# Failure of the ordinary bootstrap for a sample maximum

## Premises, notation and claims

**Data.** $X_1,\dots,X_n$, with $n\ge 2$, are independent and have the same continuous distribution function $F$. Their maximum is $M_n$. For $i\neq j$, continuity and independence give

$$P(X_i=X_j)=\int P(X_i=x)\,dF(x)=0 ,$$

so with probability 1 there are no ties. All statements below are made on this event.

**Resampling.** Given the data, $m$ values are drawn independently and with replacement, each observation having probability $1/n$ at each draw. $M^*_m$ is the largest value drawn, and $P^*$ denotes probability given the data. The ordinary bootstrap has $m=n$.

**Consistency.** Suppose a normalised maximum has a limiting distribution function $H$, and $H$ is continuous. A bootstrap distribution function $G^*_n$ is called consistent for $H$ if $\sup_x|G^*_n(x)-H(x)|\to0$ in probability.

**Tail premise, used from part (c) on.** There are a finite endpoint $\theta$ and constants $s>0$, $\kappa>0$ such that $F(\theta)=1$ and

$$\frac{1-F(\theta-t)}{(t/s)^{\kappa}}\to 1\qquad (t\downarrow 0). \tag{1}$$

The exponent $\kappa$ is taken as known. It sets the rate at which the maximum is normalised.

**To be shown.**

- (a) $P^*(M^*_n=M_n)=1-(1-1/n)^n\to 1-1/e$.
- (b) The ordinary bootstrap is inconsistent for every continuous limit $H$.
- (c) Under (1), the shortfall $\theta-M_n$ has a Weibull limit, and the ordinary bootstrap misses it on a whole interval.
- (d) If $m/n\to0$, the atom vanishes. If also $m\to\infty$, the $m$-out-of-$n$ bootstrap is consistent under (1).

**An inequality used throughout.** For $0\le q\le \tfrac12$,

$$-q-q^2\le \log(1-q)\le -q . \tag{2}$$

The series $\log(1-q)=-q-q^2/2-q^3/3-\cdots$ gives the right side, strictly if $q>0$. The terms after $-q$ have total size at most $\tfrac12q^2(1+q+q^2+\cdots)=\dfrac{q^2}{2(1-q)}\le q^2$, which gives the left side. Multiplying (2) by an integer $r\ge1$ and exponentiating gives

$$e^{-rq(1+q)}\le(1-q)^r\le e^{-rq}. \tag{3}$$

Hence $(1-q)^r\to e^{-\lambda}$ whenever $q\to0$ and $rq\to\lambda$ with $\lambda$ finite. If $q$ is random and these two limits hold in probability, so does the conclusion.

## (a) The atom at the observed maximum

One draw misses the largest observation with probability $1-1/n$. The draws are independent, so all $m$ draws miss it with probability $(1-1/n)^m$. Without ties, $M^*_m=M_n$ exactly when at least one draw hits it. Therefore

$$P^*(M^*_m=M_n)=1-\left(1-\frac1n\right)^m. \tag{4}$$

Set $m=n$. In (3) take $q=1/n$ and $r=n$, so that $rq=1$ and $q\to0$. Then

$$P^*(M^*_n=M_n)=1-\left(1-\frac1n\right)^n\to 1-\frac1e .$$

The right side of (2) is strict for $q=1/n$, so $(1-1/n)^n<1/e$. The atom thus exceeds $1-1/e=0.6321$ for every $n\ge2$.

The rest of the bootstrap distribution follows in the same way. Let $X_{(k)}$ be the $k$-th largest observation. The event $M^*_n\le X_{(k)}$ means that all draws avoid the $k-1$ larger observations, and this has probability $(1-(k-1)/n)^n$. Subtracting the probability that the $k$ largest are all avoided gives

$$P^*(M^*_n=X_{(k)})=\left(1-\frac{k-1}{n}\right)^n-\left(1-\frac kn\right)^n\to e^{-(k-1)}-e^{-k}$$

for each fixed $k$. The limiting masses add up to 1, because the sum telescopes. The bootstrap maximum therefore stays on a few top observations, with a geometric law for the rank.

## (b) Inconsistency for every continuous limit

Let $G^*_n$ be the distribution function, given the data, of $\alpha_n(M^*_n-\beta_n)$. Here $\alpha_n>0$ and $\beta_n$ are any normalising values, which may depend on the data. By (a), $G^*_n$ has a jump $J_n>1-1/e$ at the point $v=\alpha_n(M_n-\beta_n)$.

Let $H$ be a continuous distribution function and put $\Delta_n=\sup_x|G^*_n(x)-H(x)|$. Write $G^*_n(v-)$ for the limit from the left. Then

$$J_n=\bigl[G^*_n(v)-H(v)\bigr]+\bigl[H(v)-G^*_n(v-)\bigr].$$

The first bracket is at most $\Delta_n$. The second is the limit of $H(u)-G^*_n(u)$ as $u\uparrow v$, by continuity of $H$, so it is at most $\Delta_n$ too. Hence

$$\Delta_n\ge\frac{J_n}{2}>\frac12\left(1-\frac1e\right). \tag{5}$$

This bound holds for every data set without ties, so $\Delta_n$ does not tend to 0 in probability. No choice of centring or positive scale repairs the ordinary bootstrap when the target limit is continuous. A bootstrap root with the opposite sign, such as $\alpha_n(\beta_n-M^*_n)$, has a jump of the same size, and the same argument applies.

## (c) The limit that the bootstrap should reproduce

Assume (1), and let $D_n=\theta-M_n\ge0$ be the shortfall of the maximum. For $x\ge0$, independence and continuity give

$$P\left(n^{1/\kappa}D_n>x\right)=P\left(M_n<\theta-xn^{-1/\kappa}\right)=F\left(\theta-xn^{-1/\kappa}\right)^n=(1-q_n)^n,$$

where $q_n=1-F(\theta-xn^{-1/\kappa})$. By (1), $nq_n\to(x/s)^\kappa$, and so $q_n\to0$. Then (3) yields

$$H_n(x):=P\left(n^{1/\kappa}D_n\le x\right)\to H(x)=1-\exp\left[-\left(\frac xs\right)^\kappa\right],\qquad x\ge0. \tag{6}$$

For $x<0$ both functions are 0. The limit is continuous, and $H(0)=0$.

The bootstrap replaces $\theta$ by $M_n$ and $M_n$ by $M^*_m$. For $y\ge0$ let

$$K(y)=\#\{i:\ X_i\ge M_n-y\}$$

be the number of observations within $y$ of the maximum, the maximum included. The event $M_n-M^*_m>y$ means that no draw hits any of these $K(y)$ observations. Therefore

$$P^*(M_n-M^*_m\le y)=1-\left(1-\frac{K(y)}n\right)^m. \tag{7}$$

For $m=n$ and any $x\ge0$, the inequality $K\ge1$ gives

$$P^*\left(n^{1/\kappa}(M_n-M^*_n)\le x\right)\ge1-\left(1-\frac1n\right)^n>1-\frac1e .$$

By (6), $H(x)<1-1/e$ for $0\le x<s$. The ordinary bootstrap therefore puts too much probability on small shortfalls at every point of this interval, whatever the data. At $x=0$ the discrepancy exceeds $1-1/e$, which is twice the general bound in (5).

## (d) Resampling fewer points

**The atom.** The chance that at least one of $m$ draws hits the maximum is at most the sum of the $m$ single chances. From (4),

$$0\le P^*(M^*_m=M_n)\le\frac mn ,$$

so the atom vanishes if $m/n\to0$. If instead $m/n\to c$ with $0<c\le1$, then (3) with $q=1/n$ and $r=m$ gives the atom the limit $1-e^{-c}>0$. The jump argument of part (b) then again excludes consistency.

**The limit law.** Now let $m\to\infty$ and $m/n\to0$. The bootstrap version of $H_n$ is

$$H^*_{n,m}(x)=P^*\left(m^{1/\kappa}(M_n-M^*_m)\le x\right).$$

Fix $x>0$ and write $K$ for $K(xm^{-1/\kappa})$. By (7), the task is to find the limit of $mK/n$.

*Step 1: the observed maximum may stand in for the endpoint.* We have

$$m^{1/\kappa}D_n=\left(\frac mn\right)^{1/\kappa}n^{1/\kappa}D_n\to0\quad\text{in probability},$$

because the first factor tends to 0 and the second converges in law by (6).

*Step 2: bracket the count.* For $z>0$ let $N(z)=\#\{i:\ X_i\ge\theta-zm^{-1/\kappa}\}$. The threshold in $K$ is

$$M_n-xm^{-1/\kappa}=\theta-\left(x+m^{1/\kappa}D_n\right)m^{-1/\kappa}.$$

Given $\varepsilon>0$, step 1 shows that $0\le m^{1/\kappa}D_n\le\varepsilon$ with probability tending to 1. On that event,

$$N(x)\le K\le N(x+\varepsilon).$$

*Step 3: find the limits of the brackets.* For fixed $z$, $N(z)$ is binomial with $n$ trials and success probability $p=1-F(\theta-zm^{-1/\kappa})$. By (1), and because $m\to\infty$,

$$E\left[\frac mnN(z)\right]=mp\to\left(\frac zs\right)^\kappa .$$

The variance satisfies

$$\operatorname{Var}\left[\frac mnN(z)\right]=\frac{m^2}{n^2}\,np(1-p)\le\frac mn\,(mp)\to0 .$$

By Chebyshev's inequality, $mN(z)/n\to(z/s)^\kappa$ in probability.

*Step 4: close the bracket.* Steps 2 and 3 confine $mK/n$, up to errors that vanish in probability, between $(x/s)^\kappa$ and $((x+\varepsilon)/s)^\kappa$. Since $\varepsilon$ is arbitrary and the power function is continuous, $mK/n\to(x/s)^\kappa$ in probability. Dividing by $m$ gives $K/n\to0$ in probability.

*Step 5: insert into (7).* Using (3) with $q=K/n$ and $r=m$,

$$H^*_{n,m}(x)=1-\left(1-\frac Kn\right)^m\to1-\exp\left[-\left(\frac xs\right)^\kappa\right]=H(x)\quad\text{in probability}.$$

At $x=0$ the left side is the atom, which tends to $0=H(0)$. For $x<0$ both sides are 0.

*Step 6: pass to uniform convergence.* Given $\delta>0$, choose points $0=x_0<x_1<\dots<x_L=\infty$ between which $H$ rises by at most $\delta$. Both functions are nondecreasing. For $x_{j-1}\le x\le x_j$,

$$H^*_{n,m}(x)-H(x)\le H^*_{n,m}(x_j)-H(x_{j-1})\le\left|H^*_{n,m}(x_j)-H(x_j)\right|+\delta ,$$

and the lower bound follows likewise with $x_{j-1}$ in place of $x_j$. At the finitely many points the differences tend to 0 in probability, and at $\infty$ both functions equal 1. As $\delta$ is arbitrary, $\sup_x|H^*_{n,m}(x)-H(x)|\to0$ in probability. This is consistency.

**The role of $m\to\infty$.** The atom vanishes for fixed $m$ as well, but the target is then missed in general. Take $F(x)=1-(1-x/\theta)^\kappa$ on $[0,\theta]$, for which $s=\theta$. For fixed $m$ and $0<x<\theta m^{1/\kappa}$, the bracket of step 2 and the law of large numbers give $K/n\to(x/\theta)^\kappa/m$ in probability. Thus

$$H^*_{n,m}(x)\to1-\left[1-\frac{(x/\theta)^\kappa}{m}\right]^m>1-\exp\left[-\left(\frac x\theta\right)^\kappa\right]=H(x),$$

where the strict inequality is $\log(1-q)<-q$ for $0<q<1$. The condition $m/n\to0$ removes the atom, and $m\to\infty$ brings the extreme-value limit.

## Numerical illustration: largest wafer-edge overlay error in a lot

**Model.** A made-up lot supplies $n=2500$ readings of the magnitude of the overlay error at wafer-edge sites. The readings are assumed independent, with $F(x)=1-(1-x/\theta)^\kappa$ on $[0,\theta]$, an assumed endpoint $\theta=8$ nm and an assumed exponent $\kappa=2$. This $F$ satisfies (1) with $s=\theta$. The results are those of the model.

**Question.** What is the probability that the largest error in a lot falls short of the endpoint by at most $d=0.05$ nm?

**Model value.** Since $1-F(\theta-d)=(d/\theta)^\kappa$,

$$P(D_n\le d)=1-\left[1-\left(\frac d\theta\right)^\kappa\right]^n=0.0930.$$

The limit law (6), evaluated at $x=n^{1/\kappa}d$, gives $0.0930$.

**Ordinary bootstrap.** The largest reading of the lot is $M_n=7.84$ nm. The number of readings at or above $M_n-d=7.79$ nm is $K(d)=1$, the maximum itself. Formula (7) with $m=n$ gives

$$P^*(M_n-M^*_n\le d)=1-\left(1-\frac{1}{2500}\right)^{2500}=0.6322.$$

This is the atom alone, and it is 6.8 times the model value. Since $K(d)\ge1$ for any data, no other lot of this size could give a smaller bootstrap value.

The probability of a shortfall of at most $d$ is plotted against $d$ for $n=2500$, $\theta=8$ nm and $\kappa=2$. The model value rises continuously from zero, while the ordinary bootstrap can never lie below the horizontal line, the atom of 0.632. Up to the crossing at $d=\theta n^{-1/\kappa}=0.160$ nm the model curve is below this line, so there the ordinary bootstrap gives too large a probability for any data.

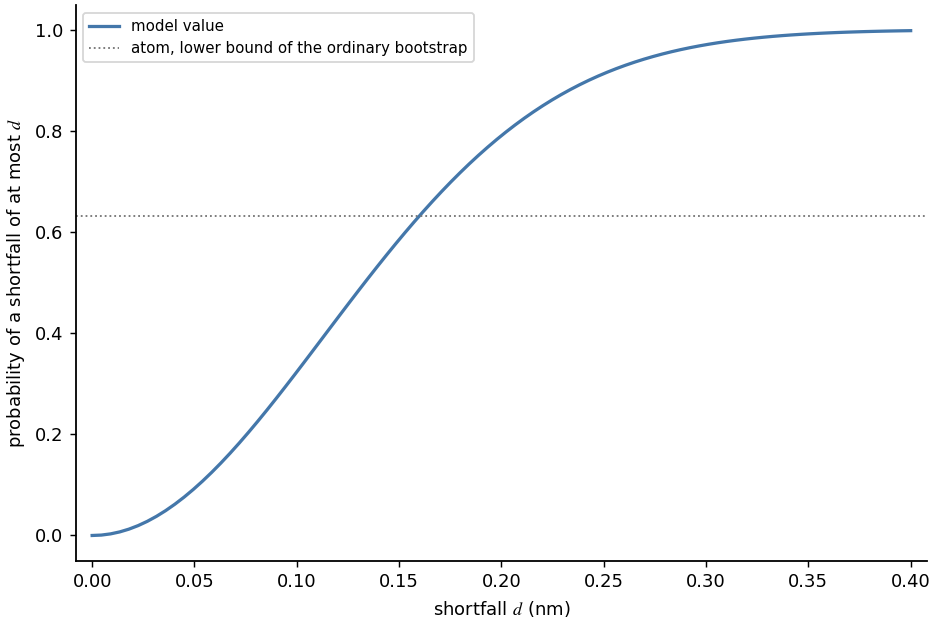

**Resampling $m=25$ points.** The atom drops to $1-(1-1/n)^m=0.00995$. The two roots are matched by $m^{1/\kappa}y=n^{1/\kappa}d$, so the window below the maximum is

$$y=\left(\frac nm\right)^{1/\kappa}d=0.500\ \text{nm}.$$

In this lot $K(y)=16$ readings lie at or above $M_n-y=7.34$ nm. Formula (7) then gives

$$P^*(M_n-M^*_m\le y)=1-\left(1-\frac{16}{2500}\right)^{25}=0.148.$$

**Answer.** The model probability is $0.0930$. The ordinary bootstrap returns $0.632$ and the $m$-out-of-$n$ bootstrap returns $0.148$, which for this lot is closer to the model value.